# Effective classical potential and restricted width of the harmonic oscillator

The partition function of a quantum particle can be written as an integral over closed paths. Each path splits into its mean position, the **centroid**, and a fluctuation about that mean. Integrating over the fluctuation at fixed centroid leaves an integral of the classical form, with an **effective classical potential** in place of the true one. The root-mean-square size of the fluctuation is the **restricted width**. We derive both for the harmonic oscillator and evaluate them for an electron in a parabolic quantum dot.

## Premises and conventions

1. One nonrelativistic particle of constant mass $M$ moves along the $x$ axis. Its Hamiltonian is $H=p^2/2M+V(x)$, with $V(x)=M\omega^2x^2/2$ and $\omega>0$. Energies are measured from the bottom of the potential.
2. The particle is in canonical equilibrium at a temperature $T>0$. With Boltzmann's constant $k$ and $\beta=1/kT$, its density operator is $e^{-\beta H}/Z$, where $Z=\mathrm{Tr}\,e^{-\beta H}$ is the partition function.
3. The surroundings set the temperature and contribute no coupling term to $H$.

We use two abbreviations,

$$f=\frac{\beta\hbar\omega}{2},\qquad \lambda=\sqrt{\frac{2\pi\beta\hbar^2}{M}}.$$

The pure number $f$ is the zero-point energy $\hbar\omega/2$ divided by $kT$, and $\lambda$ is the thermal de Broglie wavelength. The classical partition function follows from a Gaussian integral over momentum:

$$Z_{\rm cl}=\int\frac{dx\,dp}{2\pi\hbar}\,e^{-\beta H}=\int\frac{dx}{\lambda}\,e^{-\beta V(x)}.\tag{1}$$

Integrals without limits run over the whole real axis. Our aim is to bring the quantum $Z$ into the form (1).

## Step 1: Write the partition function as a sum over closed paths

Divide the interval $\beta\hbar$, called imaginary time, into $N$ slices of length $\varepsilon=\beta\hbar/N$. For a continuous potential that is bounded below and confining, as ours is, the Trotter product formula gives

$$e^{-\beta H}=\lim_{N\to\infty}\left(e^{-\varepsilon p^2/2M\hbar}\,e^{-\varepsilon V/\hbar}\right)^N.$$

The potential factor is diagonal in position. The kinetic factor is diagonal in momentum, so its position matrix element is a Gaussian Fourier integral:

$$\langle x'|e^{-\varepsilon p^2/2M\hbar}|x\rangle=\int\frac{dp}{2\pi\hbar}\,e^{ip(x'-x)/\hbar-\varepsilon p^2/2M\hbar}=\frac{\sqrt N}{\lambda}\,e^{-M(x'-x)^2/2\hbar\varepsilon}.$$

Insert a complete set of position states between successive slices and take the trace. The result is $Z=\lim_{N\to\infty}Z_N$, with

$$Z_N=\left(\frac{\sqrt N}{\lambda}\right)^{N}\int dx_1\cdots dx_N\;e^{-S_N/\hbar},\tag{2}$$

$$\frac{S_N}{\hbar}=\frac{\beta}{N}\sum_{j=1}^{N}\left[\frac M2\left(\frac{x_{j+1}-x_j}{\varepsilon}\right)^2+V(x_j)\right].\tag{3}$$

The trace imposes $x_{N+1}=x_1$, so the points $x_1,\dots,x_N$ form a closed path, and $S_N$ is its imaginary-time action. The weight $e^{-S_N/\hbar}$ is positive and, once normalized, is a probability density for paths. Inserting a function of position into the trace amounts to evaluating that function at one of the points $x_j$. As $N\to\infty$, the distribution of any one $x_j$ therefore becomes the thermal distribution of the particle's position.

## Step 2: Fix the centroid

The centroid of a path is the mean of its points,

$$\bar x=\frac1N\sum_{j=1}^N x_j.$$

Collect all paths whose centroid has a chosen value $x_0$, and define $V_N(x_0)$ by their total weight:

$$e^{-\beta V_N(x_0)}=\lambda\left(\frac{\sqrt N}{\lambda}\right)^{N}\int dx_1\cdots dx_N\;\delta(x_0-\bar x)\,e^{-S_N/\hbar}.\tag{4}$$

The effective classical potential is $V_{\rm eff}(x_0)=\lim_{N\to\infty}V_N(x_0)$. Integrating (4) over $x_0$ removes the delta function and returns (2):

$$Z_N=\int\frac{dx_0}{\lambda}\,e^{-\beta V_N(x_0)}.\tag{5}$$

This has the classical form (1). The factor $\lambda$ in (4) is the convention that makes it so, and it fixes the additive constant in $V_{\rm eff}$.

We write $\langle\cdots\rangle_{x_0}$ for an average over paths with centroid $x_0$, taken with the normalized weight in (4). The restricted width $a$ is defined by

$$a_N^2=\left\langle(x_j-x_0)^2\right\rangle_{x_0},\qquad a^2=\lim_{N\to\infty}a_N^2.$$

## Step 3: Separate the path into Fourier modes

The kinetic term in (3) couples neighboring points. A discrete Fourier transform removes this coupling. Take $N$ odd, $N=2L+1$, and write

$$x_j=\bar x+\sum_{m=1}^{L}\left(u_m\cos\frac{2\pi mj}{N}+v_m\sin\frac{2\pi mj}{N}\right).\tag{6}$$

The $N$ real numbers $\bar x,u_m,v_m$ replace the $N$ positions. Each sine and cosine sums to zero over $j$, so the constant term is the centroid, and changing $u_m$ or $v_m$ leaves the centroid in place.

Regarded as vectors with $N$ components, the constant, the cosines and the sines are mutually orthogonal. The constant vector has squared length $N$, and each of the other $2L$ vectors has squared length $N/2$. The Jacobian is the product of the lengths:

$$dx_1\cdots dx_N=\sqrt N\left(\frac N2\right)^{L}d\bar x\prod_{m=1}^L du_m\,dv_m.\tag{7}$$

Orthogonality also removes all cross terms from the sum of squares:

$$\frac1N\sum_jx_j^2=\bar x^2+\frac12\sum_{m=1}^L\left(u_m^2+v_m^2\right).$$

Taking the difference $x_{j+1}-x_j$ cancels the constant term. It shifts the phase of mode $m$ and multiplies its amplitude by $2\sin(\pi m/N)$. Hence

$$\frac1N\sum_j\left(\frac{x_{j+1}-x_j}{\varepsilon}\right)^2=\frac12\sum_{m=1}^L\Omega_m^2\left(u_m^2+v_m^2\right),\qquad \Omega_m=\frac2\varepsilon\sin\frac{\pi m}{N}.$$

At fixed $m$ and $N\to\infty$, $\Omega_m$ tends to the **Matsubara frequency** $\omega_m=2\pi m/\beta\hbar$. Substituting both sums into (3) gives

$$\frac{S_N}{\hbar}=\frac{\beta M\omega^2\bar x^2}{2}+\frac{\beta M}{4}\sum_{m=1}^L\left(\Omega_m^2+\omega^2\right)\left(u_m^2+v_m^2\right).\tag{8}$$

The action is a sum of squares, so the centroid and the mode amplitudes are independent Gaussian variables with zero mean. The centroid term contains no $\hbar$: it is the exponent of the classical Boltzmann factor.

## Step 4: Integrate out the modes

The delta function in (4) sets $\bar x=x_0$. Each pair of amplitudes then contributes

$$\int du_m\,dv_m\;e^{-\beta M(\Omega_m^2+\omega^2)(u_m^2+v_m^2)/4}=\frac{4\pi}{\beta M\left(\Omega_m^2+\omega^2\right)}.$$

The constants from (4), from (7) and from these $L$ integrals combine to

$$\lambda\left(\frac{\sqrt N}{\lambda}\right)^{N}\sqrt N\left(\frac N2\right)^{L}\left(\frac{4\pi}{\beta M}\right)^{L}=N\left(\frac{2\pi N^2}{\beta M\lambda^2}\right)^{L}=\frac{N}{\varepsilon^{2L}},$$

where the last equality uses the definitions of $\lambda$ and $\varepsilon$. We are left with

$$e^{-\beta V_N(x_0)}=\frac{N}{D_N}\,e^{-\beta M\omega^2x_0^2/2},\qquad D_N=\prod_{m=1}^L\varepsilon^2\left(\Omega_m^2+\omega^2\right).\tag{9}$$

To evaluate $D_N$, start from the factorization of $z^N-1$ over the roots of unity,

$$z^N-1=\prod_{m=0}^{N-1}\left(z-e^{2\pi im/N}\right).$$

Put $z=e^\theta$ with real $\theta>0$, take the squared modulus of both sides, and divide by $e^{N\theta}$:

$$4\sinh^2\frac{N\theta}{2}=\prod_{m=0}^{N-1}\left(2\cosh\theta-2\cos\frac{2\pi m}{N}\right)=\prod_{m=0}^{N-1}\left(4\sinh^2\frac\theta2+4\sin^2\frac{\pi m}{N}\right).$$

Now choose $\theta$ so that $2\sinh(\theta/2)=\varepsilon\omega=2f/N$. The factor with $m=0$ becomes $(2f/N)^2$. The factors with $m$ and $N-m$ are equal, so the remaining ones give $D_N^2$. Taking the positive square root yields

$$D_N=N\,\frac{\sinh f_N}{f},\qquad f_N=\frac{N\theta}{2}=N\,\mathrm{arsinh}\frac fN.\tag{10}$$

Since $\mathrm{arsinh}(t)/t\to1$ as $t\to0$, we have $f_N\to f$ as $N\to\infty$. Inserting (10) into (9) and taking the logarithm gives the first result:

$$\boxed{V_{\rm eff}(x_0)=\frac12M\omega^2x_0^2+kT\ln\frac{\sinh f}{f}}\tag{11}$$

The effective classical potential is the original parabola raised by

$$\Delta V=kT\ln\frac{\sinh f}{f}.$$

This shift is positive, because $\sinh f>f$ for $f>0$. It is independent of $x_0$ and, at given $\hbar\omega$, of the mass. As $\omega\to0$ it vanishes, so $\Delta V$ is the free energy of the fluctuation modes in the well, measured from their free energy for a free particle.

## Step 5: Find the restricted width

Equation (8) gives the variances of the amplitudes:

$$\langle u_m^2\rangle_{x_0}=\langle v_m^2\rangle_{x_0}=\frac{2}{\beta M\left(\Omega_m^2+\omega^2\right)}.$$

Square the fluctuation $x_j-x_0$ from (6) and average it. Cross terms vanish because the amplitudes are independent, and each mode brings a factor $\cos^2+\sin^2=1$. Thus

$$a_N^2=\frac{2}{\beta M}\sum_{m=1}^L\frac{1}{\Omega_m^2+\omega^2},\tag{12}$$

which depends neither on the slice $j$ nor on the centroid $x_0$.

The sum follows from the product we already know. By (9), the derivative of $\ln D_N$ with respect to $\omega$ is $\sum_m 2\omega/(\Omega_m^2+\omega^2)$. At fixed temperature $\omega\,\partial/\partial\omega=f\,\partial/\partial f$, and (10) gives $\partial f_N/\partial f=(1+f^2/N^2)^{-1/2}$. Therefore

$$a_N^2=\frac{f}{\beta M\omega^2}\,\frac{\partial\ln D_N}{\partial f}=\frac{1}{\beta M\omega^2}\left(\frac{f\coth f_N}{\sqrt{1+f^2/N^2}}-1\right).$$

The limit $N\to\infty$ is the second result:

$$\boxed{a^2=\frac{f\coth f-1}{\beta M\omega^2}}\tag{13}$$

Differentiating $\Delta V$ at fixed $T$ and comparing with (13) links the two results:

$$\frac{\partial\,\Delta V}{\partial\omega}=M\omega a^2.$$

The rate at which the shift $\Delta V$ grows with $\omega$ is thus set by the mean square size of the fluctuation. Under premises 1 to 3, equations (11) and (13) hold for every $f>0$.

## Step 6: Recover the thermal averages

In (9) the dependence on $N$ is a factor independent of $x_0$, so the limit can be taken inside the integral (5). With (11),

$$Z=\frac{f}{\sinh f}\int\frac{dx_0}{\lambda}\,e^{-\beta M\omega^2x_0^2/2}=\frac{f}{\sinh f}\,\frac{1}{\beta\hbar\omega}=\frac{1}{2\sinh f}.$$

This equals the geometric series $\sum_{n\ge0}e^{-(2n+1)f}$ over the oscillator levels $E_n=(n+\tfrac12)\hbar\omega$. The free energy $F=-kT\ln Z$ splits into the classical free energy and the shift:

$$F=kT\ln(2f)+\Delta V.\tag{14}$$

The constant $\Delta V$ cancels from the normalized distribution of the centroid. That distribution is a Gaussian with the classical variance

$$\sigma^2=\langle x_0^2\rangle=\frac{kT}{M\omega^2}.$$

The particle's position is the centroid plus an independent Gaussian fluctuation of variance $a^2$. A sum of independent Gaussian variables is Gaussian, and the variances add:

$$\boxed{\langle x^2\rangle=\frac{kT}{M\omega^2}+a^2=\frac{\hbar}{2M\omega}\coth f}\tag{15}$$

The level picture gives the same value. Level $n$ has mean square position $(n+\tfrac12)\hbar/M\omega$, and the thermal mean of $n+\tfrac12$ is $\tfrac12\coth f$.

It follows that the normalized factor $e^{-\beta V_{\rm eff}}$ is the probability density of the centroid. To obtain the probability density of the particle, and from it a charge density, one must convolve it with a Gaussian of variance $a^2$.

## Step 7: Take the limits

**Small $f$.** For $m\le L$ the bound $\sin t\ge2t/\pi$, valid for $0\le t\le\pi/2$, gives $\Omega_m\ge2\omega_m/\pi$. The terms of (12) are then bounded by a convergent series independent of $N$, and the limit may be taken term by term:

$$a^2=\frac{2}{\beta M}\sum_{m=1}^\infty\frac{1}{\omega_m^2+\omega^2}.$$

Each term of the sum lies between $1/\omega_m^2-\omega^2/\omega_m^4$ and $1/\omega_m^2$. With $\sum m^{-2}=\pi^2/6$ and $\sum m^{-4}=\pi^4/90$, this gives

$$\frac{\beta\hbar^2}{12M}\left(1-\frac{f^2}{15}\right)<a^2<\frac{\beta\hbar^2}{12M}.\tag{16}$$

Hence $a^2\to\beta\hbar^2/12M$ for small $f$. This limit contains no $\omega$: a free particle has a finite restricted width, although its centroid is unconfined. In the same limit $\ln(\sinh f/f)\to f^2/6$, so $\Delta V\to\beta\hbar^2\omega^2/24$. At fixed $\omega$, both $a^2$ and $\Delta V$ tend to zero as $T\to\infty$, and (11) reduces to the classical potential.

**Large $f$.** The two results can be rewritten as

$$a^2=\frac{\hbar}{2M\omega}\left(\coth f-\frac1f\right),\qquad \Delta V=\frac{\hbar\omega}{2}-kT\ln(2f)+kT\ln\left(1-e^{-2f}\right).$$

As $T\to0$, the shift tends to the zero-point energy and $a^2$ tends to the ground-state variance $\hbar/2M\omega$. The centroid variance $\sigma^2$ goes to zero, so the fluctuation carries the whole spread.

**Crossover.** Dividing (13) by (15) gives the share of the variance carried by the fluctuation:

$$\frac{a^2}{\langle x^2\rangle}=1-\frac{\tanh f}{f}.\tag{17}$$

It rises monotonically from 0 to 1 as $f$ grows. The two contributions to (15) are equal when $f\coth f=2$, which has the root $f_*$ = 1.915.

## Step 8: Use the width in a variational bound

Add to $V$ a continuous potential $U(x)$ that is bounded below and grows no faster than a polynomial. By (3) and (4), the weight at fixed centroid is multiplied by the oscillator average of $e^{-Y}$, where $Y=(\beta/N)\sum_jU(x_j)$. Jensen's inequality for the convex exponential gives $\langle e^{-Y}\rangle_{x_0}\ge e^{-\langle Y\rangle_{x_0}}$. Each $x_j$ is Gaussian with mean $x_0$ and variance $a_N^2$. In the limit $N\to\infty$, the effective classical potential of $V+U$ therefore obeys

$$V_{\rm eff}^{V+U}(x_0)\le V_{\rm eff}(x_0)+\int\frac{dx}{\sqrt{2\pi a^2}}\,e^{-(x-x_0)^2/2a^2}\,U(x).$$

The added potential enters this bound averaged over the restricted width. For $U=gx^4$ with $g>0$, the last term is $g(x_0^4+6a^2x_0^2+3a^4)$.

## Numerical illustration: an electron in a parabolic dot

Take one electron in a model dot with level spacing $\hbar\omega$ = 3 meV at $T$ = 4 K. We assume a constant, isotropic effective mass $M$ of 0.07 times the free-electron mass, so the lengths below belong to this model. The confinement in the plane is $M\omega^2(x^2+y^2)/2$. Motion normal to the plane is taken to be frozen in one level, there is no magnetic field, and the constant contributions of that level and of spin to the free energy are left out.

The action is then a sum of an $x$ part and a $y$ part, and the results above apply to each direction separately. The thermal energy is $kT$ = 0.345 meV, which gives $f$ = 4.35.

By (11), the parabola is raised by $\Delta V$ = 0.754 meV per direction. The centroid integral adds $kT\ln(2f)$ = 0.746 meV. Their sum (14) is $F$ = 1.4999 meV per direction, just below the zero-point energy of 1.5 meV. These energies do not depend on the assumed mass.

The variances per direction and their square roots are as follows.

| Quantity | Formula | Variance (nm²) | Width (nm) |
|---|---|---|---|
| Centroid | $\sigma^2=kT/M\omega^2$ | 41.7 | 6.46 |
| Fluctuation about the centroid | $a^2$ from (13) | 140 | 11.8 |
| Electron position | $\sigma^2+a^2$ | 181 | 13.5 |
| Small-$f$ limit of $a^2$ | $\beta\hbar^2/12M$ | 263 | 16.2 |

By (17), the fluctuation carries 77.0 percent of the position variance. It is the larger contribution because the dot is below its crossover temperature $\hbar\omega/2kf_*$ = 9.09 K. The small-$f$ formula exceeds $a^2$ by a factor of 1.88, in agreement with the upper bound in (16).

As the dot warms, the fluctuation variance $a^2$ falls from the ground-state value $\hbar/2M\omega$ and approaches its small-$f$ limit from below, while the centroid variance $\sigma^2$ grows in proportion to $T$ and overtakes it at 9.09 K. Their sum, the position variance, is nearly constant well below this crossover and approaches the classical $\sigma^2$ well above it. The curves are drawn on logarithmic axes, with $\hbar\omega$ held at 3 meV and $M$ at 0.07 times the free-electron mass.

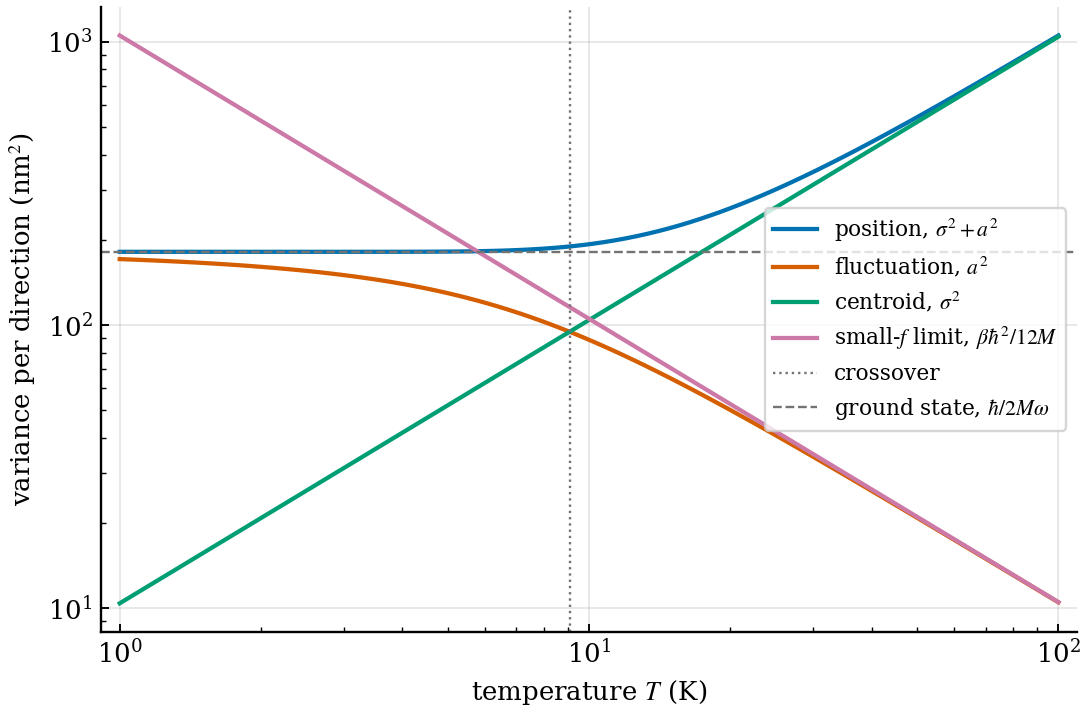

Adding the two directions, the effective classical potential of the dot is $M\omega^2(x_0^2+y_0^2)/2$ plus a shift of 1.51 meV. Its Boltzmann factor confines the centroid to a root-mean-square radius $\sqrt{2\sigma^2}$ of 9.13 nm. Convolution with the fluctuation widens this to the root-mean-square radius of the electron's charge distribution, $\sqrt{2(\sigma^2+a^2)}$ = 19.1 nm.